\section{Von Neumann time-step limit of the explicit diffusion scheme}

\subsection{Premises and scheme}

A dopant concentration $C(\mathbf{x},t)$ obeys the linear diffusion equation
\begin{equation}
\frac{\partial C}{\partial t}=D\,\nabla^2 C ,\qquad D>0\ \text{constant},
\end{equation}
in $d$ dimensions. The domain is a periodic box with $N$ nodes along each axis, $N$ even, at the uniform spacing $h$. Nodes are labelled by integer vectors $\mathbf{j}=(j_1,\dots,j_d)$ with $0\le j_a\le N-1$, and indexes are taken modulo $N$. The unit vector along axis $a$ is $\mathbf{e}_a$. Time advances in equal steps $\Delta t$, and $C^n_{\mathbf{j}}$ denotes the numerical value at node $\mathbf{j}$ after $n$ steps.

Forward Euler in time and central differences in space give
\begin{equation}
C^{n+1}_{\mathbf{j}}=C^{n}_{\mathbf{j}}+r\sum_{a=1}^{d}\left(C^{n}_{\mathbf{j}+\mathbf{e}_a}-2C^{n}_{\mathbf{j}}+C^{n}_{\mathbf{j}-\mathbf{e}_a}\right),
\qquad r=\frac{D\,\Delta t}{h^2}.
\label{eq:scheme}
\end{equation}
The scheme is linear, so the difference between two numerical solutions obeys the same recursion. A bound on all solutions is therefore also a bound on the propagation of errors in the initial data.

The size of a grid function is measured by
\begin{equation}
\|C\|^2=\sum_{\mathbf{j}}|C_{\mathbf{j}}|^2 .
\end{equation}
The scheme is called stable if there is a constant $K$ such that $\|C^n\|\le K\|C^0\|$ for every $n\ge 0$ and all initial data.

\subsection{Decomposition into grid modes}

Let $\mathbf{m}$ be an integer vector with $0\le m_a\le N-1$, and let $\theta_a=2\pi m_a/N$. The corresponding grid mode is $e^{i\boldsymbol{\theta}\cdot\mathbf{j}}$. For two modes $\mathbf{m}$ and $\mathbf{m}'$, the sum along one axis is geometric with ratio $q=e^{2\pi i(m_a-m_a')/N}$. Since $q^N=1$,
\begin{equation}
\sum_{j=0}^{N-1}q^{\,j}=
\begin{cases}
N, & m_a=m_a',\\[2pt]
\dfrac{1-q^N}{1-q}=0, & m_a\neq m_a'.
\end{cases}
\end{equation}
The sum over all nodes is the product of these sums over the axes. Hence different modes are orthogonal, and each has squared norm $N^d$. There are $N^d$ modes in a space of dimension $N^d$, so they form a basis:
\begin{equation}
C^n_{\mathbf{j}}=\sum_{\mathbf{m}}A^n_{\mathbf{m}}\,e^{i\boldsymbol{\theta}\cdot\mathbf{j}},
\qquad
\|C^n\|^2=N^d\sum_{\mathbf{m}}|A^n_{\mathbf{m}}|^2 .
\label{eq:parseval}
\end{equation}

A shift by one node along axis $a$ multiplies a mode by $e^{\pm i\theta_a}$. Substituting the expansion into Eq.~\eqref{eq:scheme} and comparing the coefficients of each basis function yields $A^{n+1}_{\mathbf{m}}=g(\boldsymbol{\theta})A^n_{\mathbf{m}}$, with
\begin{align}
g(\boldsymbol{\theta})
&=1+r\sum_{a=1}^{d}\left(e^{i\theta_a}-2+e^{-i\theta_a}\right)\nonumber\\
&=1-2r\sum_{a=1}^{d}(1-\cos\theta_a)\nonumber\\
&=1-4r\sum_{a=1}^{d}\sin^2\frac{\theta_a}{2}.
\label{eq:g}
\end{align}
The amplification factor $g$ is real. Repeating the step $n$ times gives $A^n_{\mathbf{m}}=g^nA^0_{\mathbf{m}}$, and Eq.~\eqref{eq:parseval} becomes
\begin{equation}
\|C^n\|^2=N^d\sum_{\mathbf{m}}g(\boldsymbol{\theta})^{2n}|A^0_{\mathbf{m}}|^2 .
\label{eq:norm}
\end{equation}

\subsection{Necessary and sufficient condition}

If $|g|\le1$ for every mode, Eq.~\eqref{eq:norm} gives $\|C^n\|\le\|C^0\|$, so the scheme is stable with $K=1$. If $|g|>1$ for some mode, initial data consisting of that mode give $\|C^n\|=|g|^n\|C^0\|$, which exceeds every fixed multiple of $\|C^0\|$ as $n$ increases. Stability is thus equivalent to $-1\le g\le1$ for all modes.

The upper inequality holds because $r>0$ and the squared sines are non-negative. For the lower inequality, each squared sine is at most 1. All of them equal 1 at $\theta_a=\pi$, or $m_a=N/2$, which belongs to the grid because $N$ is even. Therefore
\begin{equation}
g_{\min}=1-4dr .
\label{eq:gmin}
\end{equation}
The requirement $1-4dr\ge-1$ gives
\begin{equation}
\boxed{\;\frac{D\,\Delta t}{h^2}\le\frac{1}{2d}\;}
\label{eq:limit}
\end{equation}
as the necessary and sufficient condition for stability.

The mode that sets the limit is the checkerboard
\begin{equation}
e^{i\pi(j_1+\cdots+j_d)}=(-1)^{j_1+\cdots+j_d},
\end{equation}
whose sign changes between nearest neighbours. At equality in Eq.~\eqref{eq:limit} it has $g=-1$: its amplitude keeps its modulus and changes sign at each step. All amplification factors are non-negative if and only if $1-4dr\ge0$, which is the stricter condition $r\le1/(4d)$.

\subsection{Bounds on the concentration}

Collecting the terms of Eq.~\eqref{eq:scheme} by node gives
\begin{equation}
C^{n+1}_{\mathbf{j}}=(1-2dr)\,C^n_{\mathbf{j}}
+r\sum_{a=1}^{d}\left(C^n_{\mathbf{j}+\mathbf{e}_a}+C^n_{\mathbf{j}-\mathbf{e}_a}\right).
\label{eq:average}
\end{equation}
The weights add up to $(1-2dr)+2dr=1$. Under Eq.~\eqref{eq:limit} they are also non-negative, so each new value is a weighted average of old values. It lies between the smallest and the largest old value, and a non-negative initial profile stays non-negative.

Conversely, let $r>1/(2d)$ and let the initial profile be 1 at one node and 0 elsewhere. After one step the value at that node is $1-2dr<0$. The stability limit is therefore also the necessary and sufficient condition for preserving non-negative concentrations for all non-negative initial profiles.

\subsection{Number of steps for a fixed anneal}

Let an anneal of duration $t$ be divided into $n$ equal steps, $\Delta t=t/n$. Equation~\eqref{eq:limit} becomes
\begin{equation}
\frac{D\,t}{n h^2}\le\frac{1}{2d}
\quad\Longleftrightarrow\quad
n\ge s,\qquad s=\frac{2dDt}{h^2}.
\end{equation}
The smallest admissible integer is $n_{\min}=\lceil s\rceil$, where the brackets denote rounding up. From $s\le n_{\min}<s+1$ it follows that
\begin{equation}
2dDt\le h^2n_{\min}<2dDt+h^2 ,
\end{equation}
and hence $h^2n_{\min}\to2dDt$ as $h\to0$. At fixed $D$, $t$ and $d$, the minimum number of steps grows as $1/h^2$.

For a box of fixed edge $\ell=Nh$, the number of nodes is $(\ell/h)^d$. The minimum number of node updates is $n_{\min}(\ell/h)^d$, which grows as $h^{-(d+2)}$. In three dimensions this is $h^{-5}$.

A violation of the limit also matters over a finite anneal. If $r>1/(2d)$ is held fixed while $h$ decreases, the checkerboard amplitude is multiplied over the anneal by a factor of modulus
\begin{equation}
|g_{\min}|^n=(4dr-1)^n,\qquad n=\frac{t}{\Delta t}=\frac{Dt}{r h^2}.
\label{eq:growth}
\end{equation}
Its base is larger than 1 and its exponent grows as $1/h^2$, so the factor has no bound under grid refinement.

\subsection{Numerical illustration}

Consider a model of phosphorus diffusion in germanium at 600 $^\circ$C with an assumed constant diffusivity of 5 $\mathrm{nm^2/s}$. The periodic three-dimensional grid has an even number of nodes along each axis and a spacing of 2 nm. The anneal lasts 45 s. The results below belong to this model.

With $d=3$, Eq.~\eqref{eq:limit} gives the largest stable step
\begin{equation}
\Delta t_{\max}=\frac{h^2}{6D},
\end{equation}
which is 0.133 s. The lower bound on the number of steps is $s=6Dt/h^2$, or 337.5, so $n_{\min}$ is 338. With this number of equal steps, the checkerboard factor has modulus 0.9970 per step, and the mode decays.

If the same anneal is divided into 300 steps, each step lasts 0.150 s and exceeds the limit. The checkerboard factor then has modulus 1.25 per step. Over the whole anneal, Eq.~\eqref{eq:growth} gives an amplification by a factor of 1.2 × 10²⁹.

With 338 steps the amplification factor stays above $-1$ up to the checkerboard at $\theta=\pi$, whereas with 300 steps it falls below $-1$ for $\theta/\pi$ above 0.78. The curves show $g$ for modes with $\theta_1=\theta_2=\theta_3=\theta$, at $D$ = 5 $\mathrm{nm^2/s}$, $h$ = 2 nm and $t$ = 45 s.

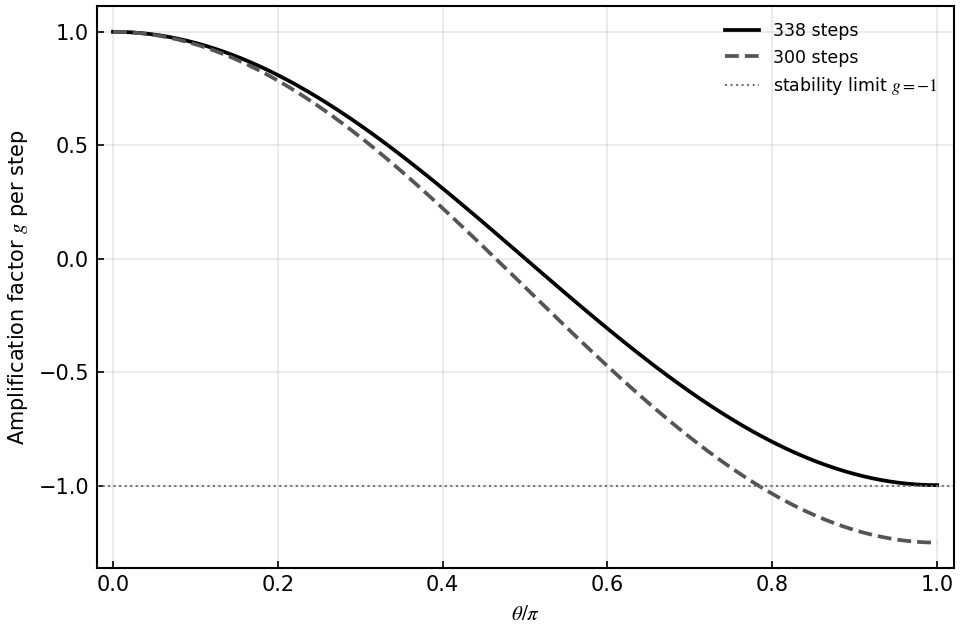

Halving the spacing to 1 nm at the same diffusivity and duration raises the lower bound $s$ to 1350, four times its former value.